## Worked problem: normal-stress differences and viscosity of a liquid-nitrogen model

### Problem

Liquid nitrogen is modelled by $N$ = 4000 classical point particles of mass $m$ = 28 amu in a periodic cube $0\le x,y,z<L$ of volume $V$. They interact through the Lennard-Jones potential $\phi(r)=c_{12}r^{-12}+c_6r^{-6}$, with $c_{12}>0>c_6$. For $t<0$ the system is in canonical equilibrium at $T$ = 77 K with zero total momentum, and $\beta=1/k_BT$.

The assumed equilibrium properties of the model are a number density $n$ = 17 nm⁻³, a potential energy per particle $U/N$ = −50 meV, a pressure $P_0$ = 0.1 MPa, and a shear-stress autocorrelation function

$$G(t)\equiv\beta V\langle P_{xy}(0)P_{xy}(t)\rangle_0=G(0)\,e^{-t^2/\tau^2}$$

with $\tau$ = 0.3 ps. All numerical results belong to this model. Take the cell to be large, so that the equilibrium state is isotropic and independent of any sliding offset between periodic images, and drop terms of relative order $1/N$.

For $t>0$ the liquid is sheared at the rate $g$, without a thermostat, according to the SLLOD equations

$$\dot{\mathbf r}_i=\frac{\mathbf p_i}{m}+g\,y_i\,\mathbf e_x,\qquad \dot{\mathbf p}_i=\mathbf F_i-g\,p_{yi}\,\mathbf e_x. \tag{1}$$

Here $\mathbf F_i$ is the force on particle $i$, and $\mathbf p_i$ is its peculiar momentum, measured relative to the flow $gy\,\mathbf e_x$. The internal energy and the pressure tensor are

$$H_0=\sum_i\frac{p_i^2}{2m}+\sum_{\rm pairs}\phi(r_{ij}),\qquad VP_{ab}=\sum_i\frac{p_{ai}p_{bi}}{m}+\sum_{\rm pairs}r_{ij,a}F_{ij,b},$$

where $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, $\mathbf F_{ij}$ is the force of $j$ on $i$, and each pair, images included, is counted once per cell. The stress is $-P_{ab}$, so the normal-stress differences are

$$N_1=\langle P_{yy}-P_{xx}\rangle,\qquad N_2=\langle P_{zz}-P_{yy}\rangle.$$

**(a)** Relate (1) to Newton's equations and construct the matching boundary conditions. For $g$ = 5 ns⁻¹, a particle leaves through the face $y=L$ at $t_1$ = 50 ps, with $x$ = 1 nm and laboratory velocity $v_x$ = 100 m/s. Find its state on re-entry.

**(b)** Derive the energy balance and the viscosity in the limit $g\to0$.

**(c)** Find $\langle P_{xy}\rangle$, $N_1$ and $N_2$ to second order in the strain, immediately after a step strain $\gamma$ = 0.02 applied to the equilibrium liquid.

**(d)** Evaluate the viscosity. For the run in (a), find the shear stress and the energy absorbed at $t_1$, each to leading order in $g$.

### Solution

**(a) Dynamics and boundaries.** Let $g$ depend on time and differentiate the first of equations (1). Since $m\dot y_i=p_{yi}$,

$$m\ddot{\mathbf r}_i=\mathbf F_i-g\,p_{yi}\mathbf e_x+g\,p_{yi}\mathbf e_x+m\dot g\,y_i\mathbf e_x=\mathbf F_i+m\dot g\,y_i\mathbf e_x.$$

When the rate jumps from zero to $g$ at $t=0$, the last term is an impulse that adds $gy_i\mathbf e_x$ to each velocity, while $\mathbf r_i$ and $\mathbf p_i$ remain continuous. For $t>0$ the motion is Newtonian. Thus (1) is Newton's dynamics started from an equilibrium state on which a linear velocity profile has been imposed.

An image one cell higher receives the additional velocity $gL\,\mathbf e_x$, so its layer slides by $gLt$. The images of particle $i$ are therefore at

$$\mathbf r_i+L\,(l_x+l_y\,gt,\;l_y,\;l_z),$$

with integers $l_x,l_y,l_z$. These are the Lees–Edwards boundary conditions. The extra velocity $l_ygL$ of an image equals the extra flow velocity at its height. Each image thus has the same peculiar momentum as its original and obeys (1). A particle leaving through $y=L$ is replaced by its image with $l_y=-1$:

$$y\to y-L,\qquad x\to(x-gLt)\bmod L,\qquad v_x\to v_x-gL,\qquad \mathbf p\to\mathbf p. \tag{2}$$

The data give $L=(N/n)^{1/3}$ = 6.17 nm, $gL$ = 30.9 m/s and $gLt_1$ = 1.54 nm. The particle re-enters at $y=0$ and $x$ = 5.63 nm, with $v_x$ = 69.1 m/s. Its peculiar momentum $p_x=m(v_x-gy)$ is 3.21 × 10⁻²⁴ kg m/s both before and after the crossing.

**(b) Energy balance and viscosity.** Because images obey (1), every pair separation changes at the rate $\dot{\mathbf r}_{ij}=(\mathbf p_i-\mathbf p_j)/m+g\,y_{ij}\mathbf e_x$. Hence

$$\dot H_0=\sum_i\frac{\mathbf p_i}{m}\cdot(\mathbf F_i-g\,p_{yi}\mathbf e_x)-\sum_{\rm pairs}\mathbf F_{ij}\cdot\left(\frac{\mathbf p_i-\mathbf p_j}{m}+g\,y_{ij}\mathbf e_x\right).$$

The terms without $g$ cancel. For central forces $P_{ab}$ is symmetric, and the remainder is

$$\dot H_0=-gVP_{xy}. \tag{3}$$

In (1), no component of $\dot{\mathbf r}_i$ or $\dot{\mathbf p}_i$ depends on the variable whose rate it gives, so the phase-space divergence vanishes. The crossing (2) is a translation with unit Jacobian. Phase volume is therefore preserved, and the probability density $f$ is constant along a trajectory. With the partition function $Z$ and the time integral of (3),

$$f(t)=\frac{e^{-\beta H_0(0)}}{Z}=\frac{e^{-\beta H_0(t)}}{Z}\exp\left[-\beta gV\int_0^tP_{xy}(s)\,ds\right].$$

The first factor on the right is the equilibrium distribution at the current offset, in which $P_{xy}$ averages to zero. To first order in $g$, we expand the second factor and evaluate its integral along the unsheared trajectory. Stationarity of the equilibrium correlation then gives

$$\langle P_{xy}(t)\rangle=-g\int_0^tG(s)\,ds. \tag{4}$$

Taking $g\to0$ first and $t\to\infty$ afterwards yields the Green–Kubo viscosity,

$$\eta=\lim_{t\to\infty}\lim_{g\to0}\frac{-\langle P_{xy}(t)\rangle}{g}=\int_0^\infty G(s)\,ds. \tag{5}$$

The reflection $x\to-x$ reverses $g$ and $P_{xy}$ but leaves the diagonal pressures unchanged. The mean shear stress is therefore odd in $g$, whereas $N_1$ and $N_2$ are even and have no first-order term.

**(c) Step strain.** Let $g\to\infty$ and $t\to0$ at fixed $\gamma=gt$. The terms $\mathbf p_i/m$ and $\mathbf F_i$ contribute nothing in this limit, and (1) integrates to

$$x_i\to x_i+\gamma y_i,\qquad p_{xi}\to p_{xi}-\gamma p_{yi},$$

with the other components unchanged. The initial Maxwell distribution has $\langle p_ap_b\rangle_0=mk_BT\,\delta_{ab}$, so the mean kinetic pressures become

$$P^K_{xy}=-\gamma\,nk_BT,\qquad P^K_{xx}=(1+\gamma^2)\,nk_BT,\qquad P^K_{yy}=P^K_{zz}=nk_BT.$$

A pair separation $r\mathbf e$, with $\mathbf e$ a unit vector of components $e_x,e_y,e_z$, becomes $r\mathbf e'$ with $\mathbf e'=(e_x+\gamma e_y,\,e_y,\,e_z)$. Through the term $c_kr^{-k}$ of the potential, this pair contributes $k\,c_kr^{-k}\,e'_ae'_b\,|\mathbf e'|^{-k-2}$ to $VP_{ab}$. Let $u_k$ be the equilibrium energy density of that term. By isotropy $\mathbf e$ is uniformly distributed at each $r$, so the mean configurational pressure is

$$P^C_{ab}=\sum_{k=6,12}k\,u_k\,M_{ab},\qquad M_{ab}=\overline{e'_ae'_b\,|\mathbf e'|^{-k-2}},$$

where the bar denotes an average over the unit sphere. With $q=k+2$,

$$|\mathbf e'|^{-q}=1-q\gamma\,e_xe_y+\tfrac12\gamma^2\left[q(q+2)\,e_x^2e_y^2-q\,e_y^2\right]+O(\gamma^3).$$

Averages containing an odd power of a component vanish. The others are, up to permutation of the axes,

$$\overline{e_x^2}=\tfrac13,\quad \overline{e_x^4}=\tfrac15,\quad \overline{e_x^2e_y^2}=\tfrac1{15},\quad \overline{e_x^4e_y^2}=\tfrac1{35},\quad \overline{e_x^2e_y^2e_z^2}=\tfrac1{105}.$$

Through second order in $\gamma$ they give

$$M_{xy}=-\frac{k-3}{15}\gamma,\qquad M_{yy}-M_{xx}=\frac{k-3}{15}\gamma^2,\qquad M_{zz}-M_{yy}=-\frac{(k+2)(k-3)}{105}\gamma^2.$$

Adding the kinetic and configurational parts, we obtain

$$\langle P_{xy}\rangle=-G_\infty\gamma,\qquad G_\infty=nk_BT+\tfrac{36}{5}u_{12}+\tfrac65u_6, \tag{6}$$

$$N_1=(G_\infty-2nk_BT)\,\gamma^2,\qquad N_2=-\left(\tfrac{72}{5}u_{12}+\tfrac{48}{35}u_6\right)\gamma^2. \tag{7}$$

The two energy densities follow from the data. At $\gamma=0$ we have $M_{ab}=\delta_{ab}/3$, so $P_0=nk_BT+4u_{12}+2u_6$. Also $u\equiv U/V=u_{12}+u_6$. Solving these two equations,

$$u_{12}=\tfrac12(P_0-nk_BT)-u,\qquad u_6=2u-\tfrac12(P_0-nk_BT).$$

With $nk_BT$ = 18.1 MPa and $u$ = −136 MPa, we find $u_{12}$ = 127 MPa and $u_6$ = −263 MPa. Equations (6) and (7) then give:

| Quantity | Value (MPa) |
|---|---|
| $G_\infty$ | 618 |
| $\langle P_{xy}\rangle$ | −12.4 |
| $N_1$ | 0.233 |
| $N_2$ | −0.588 |

The kinetic contribution to $N_1$, $-nk_BT\gamma^2$ = −0.00723 MPa, is negative and is outweighed by the positive configurational contribution. Since $N_1>0$ and $N_1+N_2<0$, the mean pressures just after the step are ordered as $P_{yy}>P_{xx}>P_{zz}$.

**(d) Continuous shear.** In the step limit, (4) becomes $\langle P_{xy}\rangle=-\gamma G(0)$. Comparison with (6) shows that $G(0)=G_\infty$. Equation (5) then gives

$\eta=\tfrac12\sqrt\pi\,G_\infty\tau=\tfrac12\sqrt\pi$ × 618 MPa × 0.3 ps = 0.164 mPa s.

By (4), $\langle P_{xy}(t)\rangle=-\eta g\,\mathrm{erf}(t/\tau)$, which is −0.821 MPa at $t_1$. Inserting this stress into (3) and integrating gives the absorbed energy to order $g^2$:

$$\langle\Delta H_0\rangle=\eta g^2V\left[t_1\,\mathrm{erf}\frac{t_1}{\tau}-\frac{\tau}{\sqrt\pi}\left(1-e^{-t_1^2/\tau^2}\right)\right].$$

The cell absorbs 301 meV by the time $t_1$, which is 0.0751 meV per particle, or 0.0113 $k_BT$.

The time $t$ since the start of shear decides whether the liquid responds elastically or viscously, as the plot of the first-order stress $-\langle P_{xy}\rangle$ for $g$ = 5 ns⁻¹ and $\tau$ = 0.3 ps shows. At first the stress follows the step-strain result (6) with $\gamma=gt$, and then it levels off at $\eta g$ = 0.821 MPa. The two limits cross at $t=\eta/G_\infty$ = 0.266 ps, so the stress is steady for almost all of the run up to $t_1$ = 50 ps.

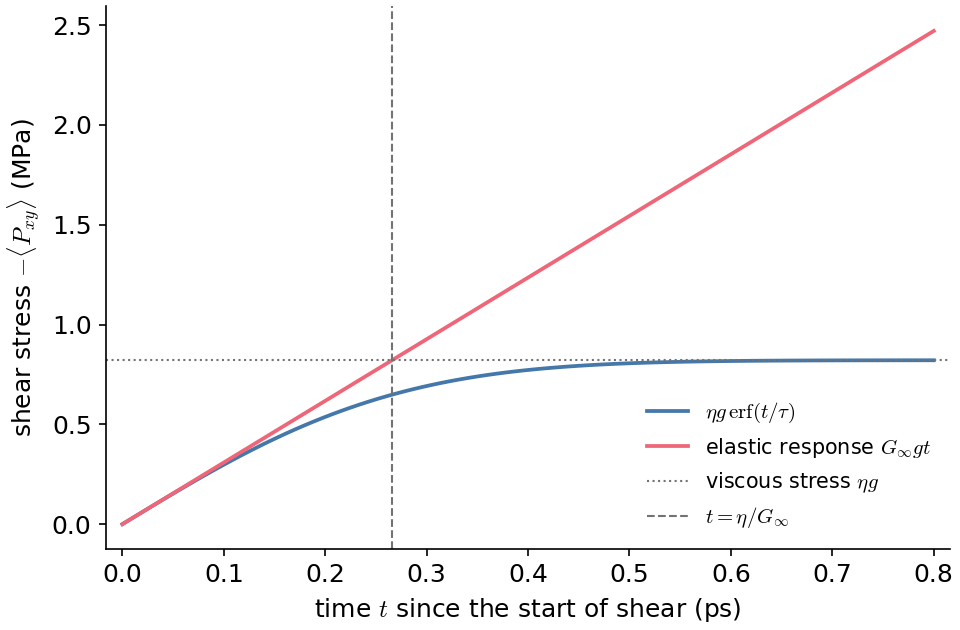

